Full degeneracy in the Ziman rate for phonon absorption by free carriers

STUDENT: The deformation-potential rate reads 1/τ = E₁²m²ω/(2πρħ³v) for q < 2kF, and zero above. It contains neither the carrier density nor the temperature. I have p-type silicon between 10¹⁹ and 10²¹ cm⁻³ at 300 K. Why should a hundredfold change in density leave the rate alone?

LECTURER: Because the formula assumes full degeneracy: every state below the Fermi energy EF is filled and every state above it is empty. Let us find the line where that enters, and then drop it.

STUDENT: State the other premises first, so that I know what stays fixed.

LECTURER: One spherical parabolic hole band of mass m, with two spin states. Hole energy E is counted from the band edge into the band. The phonon is longitudinal with ω = vq, where ω is an angular frequency. The coupling energy is E₁ ∇·u, with u the displacement and E₁ the same at every density. The overlap of the Bloch functions is one, and the holes stay in thermal equilibrium. Finally, 1/τ is the decay rate of the excess phonon number N − N₀, where N₀ is the Planck value.

STUDENT: Then start from the golden rule.

LECTURER: In a crystal of volume V and mass density ρ, the squared matrix element for one phonon is g² = E₁²ħq²/(2ρVω). Absorption takes a hole from k to k+q, and emission takes it back. With f and f′ the occupations at k and k+q,

dN/dt = −(2π/ħ) · 2g² Σₖ [N f(1−f′) − (N+1) f′(1−f)] δ(E′ − E − ħω).

For Fermi functions whose energies differ by ħω, f′(1−f) = N₀(f − f′). The bracket becomes (N − N₀)(f − f′), so

1/τ = (2π/ħ) · 2g² Σₖ (f − f′) δ(E′ − E − ħω).

STUDENT: No degeneracy so far. Where does the sum over k send us?

LECTURER: Energy conservation fixes the component of k along q at mv/ħ − q/2. The integral over that component gives a factor m/(ħ²q). The two transverse components remain free, and they turn into an integral over energy that starts at

E₋ = (ħq/2 − mv)²/(2m).

Therefore

Σₖ (f − f′) δ(E′ − E − ħω) = V m²/(4π²ħ⁴q) · ∫ [f(E) − f(E+ħω)] dE, from E₋ to ∞.

Shift the variable in the second term. Everything above E₊ = E₋ + ħω cancels, and what is left is the integral of f from E₋ to E₊. The upper end is E₊ = (ħq/2 + mv)²/(2m). Collecting factors,

1/τ = R₀ S, with R₀ = E₁²m²ω/(2πρħ³v),
S = (1/ħω) ∫ f(E) dE, from E₋ to E₊.

So S is the mean occupation in an energy window of width ħω.

STUDENT: And the textbook rate is S = 1.

LECTURER: That is the line. Set f = 1 below EF and f = 0 above. Then S = 1 as long as E₊ < EF, which means q < 2kF − 2mv/ħ. For mv < ħkF, S = 0 once q > 2kF + 2mv/ħ. When mv/(ħkF) tends to zero, both edges merge at 2kF. The density has dropped out of the height of the plateau and survives in the position of the edge.

STUDENT: Now put the temperature back. I expect a Sommerfeld correction of order (kT/EF)².

LECTURER: Do the integral and see. Call the centre of the window Ec = ħ²q²/(8m) + mv²/2, and define x = ħω/kT and y = (μ − Ec)/kT, with μ the chemical potential of the holes. The Fermi function integrates to a logarithm:

S = (1/x) ln{ [1 + e^(y+x/2)] / [1 + e^(y−x/2)] }.

The deficit is the same function with y reversed:

1 − S = (1/x) ln{ [1 + e^(−y+x/2)] / [1 + e^(−y−x/2)] }.

Expand the logarithms in powers of e^(−y), which requires E₊ < μ:

1 − S = e^(−y) · sinh(x/2)/(x/2) − e^(−2y) · sinh(x)/x + …

The first term is the first correction.

STUDENT: It is exponential. Where did the square of the temperature go?

LECTURER: Our window ends at E₊, below μ. Inside it, 1 − f is at most e^(−(μ−E₊)/kT), so at fixed μ the deficit vanishes faster than any power of T as T goes to zero.

STUDENT: My sample has a fixed density, though, and then μ moves with temperature.

LECTURER: It does, and there your square appears. To leading order μ = EF − π²(kT)²/(12EF). Put this into y, and the first correction at fixed density is

1 − S ≈ exp[−(EF − Ec)/kT + π²kT/(12EF)] · sinh(x/2)/(x/2).

The Sommerfeld shift changes the prefactor of an exponential. It adds no separate power-law term to the plateau.

STUDENT: Then give me sizes. What do you need?

LECTURER: A band and a sound velocity. I assume m = 0.8 electron masses, ρ = 2300 kg/m³ and E₁ = 5 eV. For sound along a cube axis v = √(C₁₁/ρ). The compiled value C₁₁ = 165.64 GPa (Oses 2018) comes without a temperature, and I use it at 300 K. That gives v = 8.49 km/s. The results belong to this model band.

Take a phonon with q = 1 nm⁻¹. Its energy is 5.59 meV, the window is centred at Ec = 12.1 meV, and R₀ = 2.01 × 10¹⁰ s⁻¹.

STUDENT: And μ? You cannot use the low-temperature expansion at the bottom of my range without checking.

LECTURER: I solve for it without that expansion. The density is n = Nc F(μ/kT), where Nc = 2(mkT/2πħ²)^(3/2) and F is the Fermi–Dirac integral of order 1/2, normalised so that F(η) tends to e^η for η → −∞. With EF = ħ²(3π²n)^(2/3)/(2m), the three densities give:

n = 10¹⁹ cm⁻³
  2kF = 1.33 nm⁻¹, EF/kT = 0.818, μ/kT = −0.390
  S = 0.298, 1/τ = 6.00 × 10⁹ s⁻¹

n = 10²⁰ cm⁻³
  2kF = 2.87 nm⁻¹, EF/kT = 3.80, μ/kT = 3.55
  S = 0.956, 1/τ = 1.92 × 10¹⁰ s⁻¹

n = 10²¹ cm⁻³
  2kF = 6.19 nm⁻¹, EF/kT = 17.6, μ/kT = 17.6
  1 − S = 3.69 × 10⁻⁸, 1/τ = 2.01 × 10¹⁰ s⁻¹

At all three densities this phonon satisfies q < 2kF − 2mv/ħ, so full degeneracy would put S = 1 in each case.

STUDENT: So at the lowest density the textbook rate is too large by a factor of 3.35. Does your first correction reproduce that?

LECTURER: No. There e^(−y) sinh(x/2)/(x/2) is 2.36, which exceeds one and would make the rate negative. The chemical potential lies outside the band, μ < 0, so the expansion condition E₊ < μ fails. It also follows that f < 1/2 throughout the band, and hence S < 1/2 for every q. At 10²⁰ cm⁻³ the first correction gives a deficit of 4.57 percent, against 4.37 percent from the full logarithm.

STUDENT: Suppose I keep the logarithm but insert EF for μ at the lowest density.

LECTURER: Then you get S = 0.587 in place of 0.298. The two energies differ by 1.21 kT there, and S depends on μ through an exponential.

STUDENT: How much of all this comes from the finite phonon energy, and how much from temperature?

LECTURER: For our phonon the factor sinh(x/2)/(x/2) equals 1.0019. The rest of the first correction is e^(−y), the thermal emptying of states at the centre of the window.

STUDENT: If the lowest density is so far from degenerate, I could switch to the classical formula.

LECTURER: Let us derive it and test it. For e^(μ/kT) → 0 at fixed q and T the same expansion gives S → e^y sinh(x/2)/(x/2), and e^(μ/kT) → n/Nc. The rate becomes

1/τ → √(π/2) · n E₁² m^(1/2) ω / [ρ v (kT)^(3/2)] · e^(−Ec/kT) · sinh(x/2)/(x/2).

Now the density stands in front, and the sharp edge has become the Gaussian exp[−ħ²q²/(8mkT)] contained in e^(−Ec/kT). At 10¹⁹ cm⁻³ this limit corresponds to S = 0.350, which is above the 0.298 of the full expression. That density needs the logarithm.

STUDENT: And at the top of the range I may forget the temperature altogether?

LECTURER: On the plateau, for our phonon, the deficit is 3.69 × 10⁻⁸. The edge is another matter, because there the window sits at μ. Take ħω much smaller than kT and mv² much smaller than μ. Then S = f(ħ²q²/8m), which falls from nine tenths to one tenth as ħ²q²/(8m) climbs from μ − kT ln 9 to μ + kT ln 9. Since q goes as the square root of that energy, the first-order width of the fall is

Δq/(2kF) ≈ kT ln 9 / EF.

This correction is linear in temperature.

STUDENT: So the exponential protection belongs to phonons well inside the edge. How wide is the fall in my samples?

LECTURER: With the full S, including the finite window:

n = 10²⁰ cm⁻³: S falls from nine tenths to one tenth between q = 0.595 and 1.23 times 2kF. The width is 0.637, and the first-order formula gives 0.578.

n = 10²¹ cm⁻³: between q = 0.932 and 1.06 times 2kF. The width is 0.128, and the first-order formula gives 0.125.

STUDENT: I still want one density above which I can use the plateau value for the phonon we chose.

LECTURER: Choose a tolerance. For a deficit of one tenth, solve 1 − S = 1/10 for y, add Ec/kT to obtain μ/kT, and insert that into n = Nc F(μ/kT). The result is 6.98 × 10¹⁹ cm⁻³. Since μ rises with n, and f rises with μ at every energy, the deficit is smaller at every higher density.

The mean occupation S climbs with density at the lower end of your range and flattens towards the fully degenerate value 1 at the upper end. The curve is the full logarithm for q = 1 nm⁻¹ at 300 K, with m = 0.8 electron masses, v = 8.49 km/s and μ taken from the density. The vertical line marks 6.98 × 10¹⁹ cm⁻³, where S has reached nine tenths.

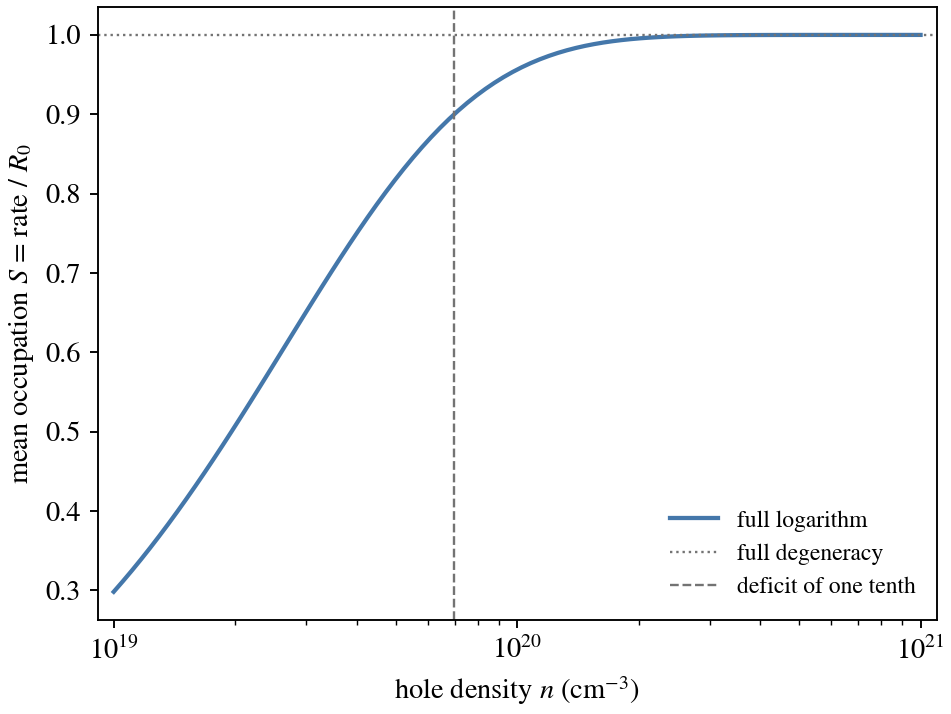

STUDENT: Then my range is split. Below that density the rate depends on how many holes there are, and above it the plateau value holds to within a tenth for this phonon.

LECTURER: Yes. And across the whole range 1/τ = R₀S covers both parts, under the premises we listed, with μ taken from the density.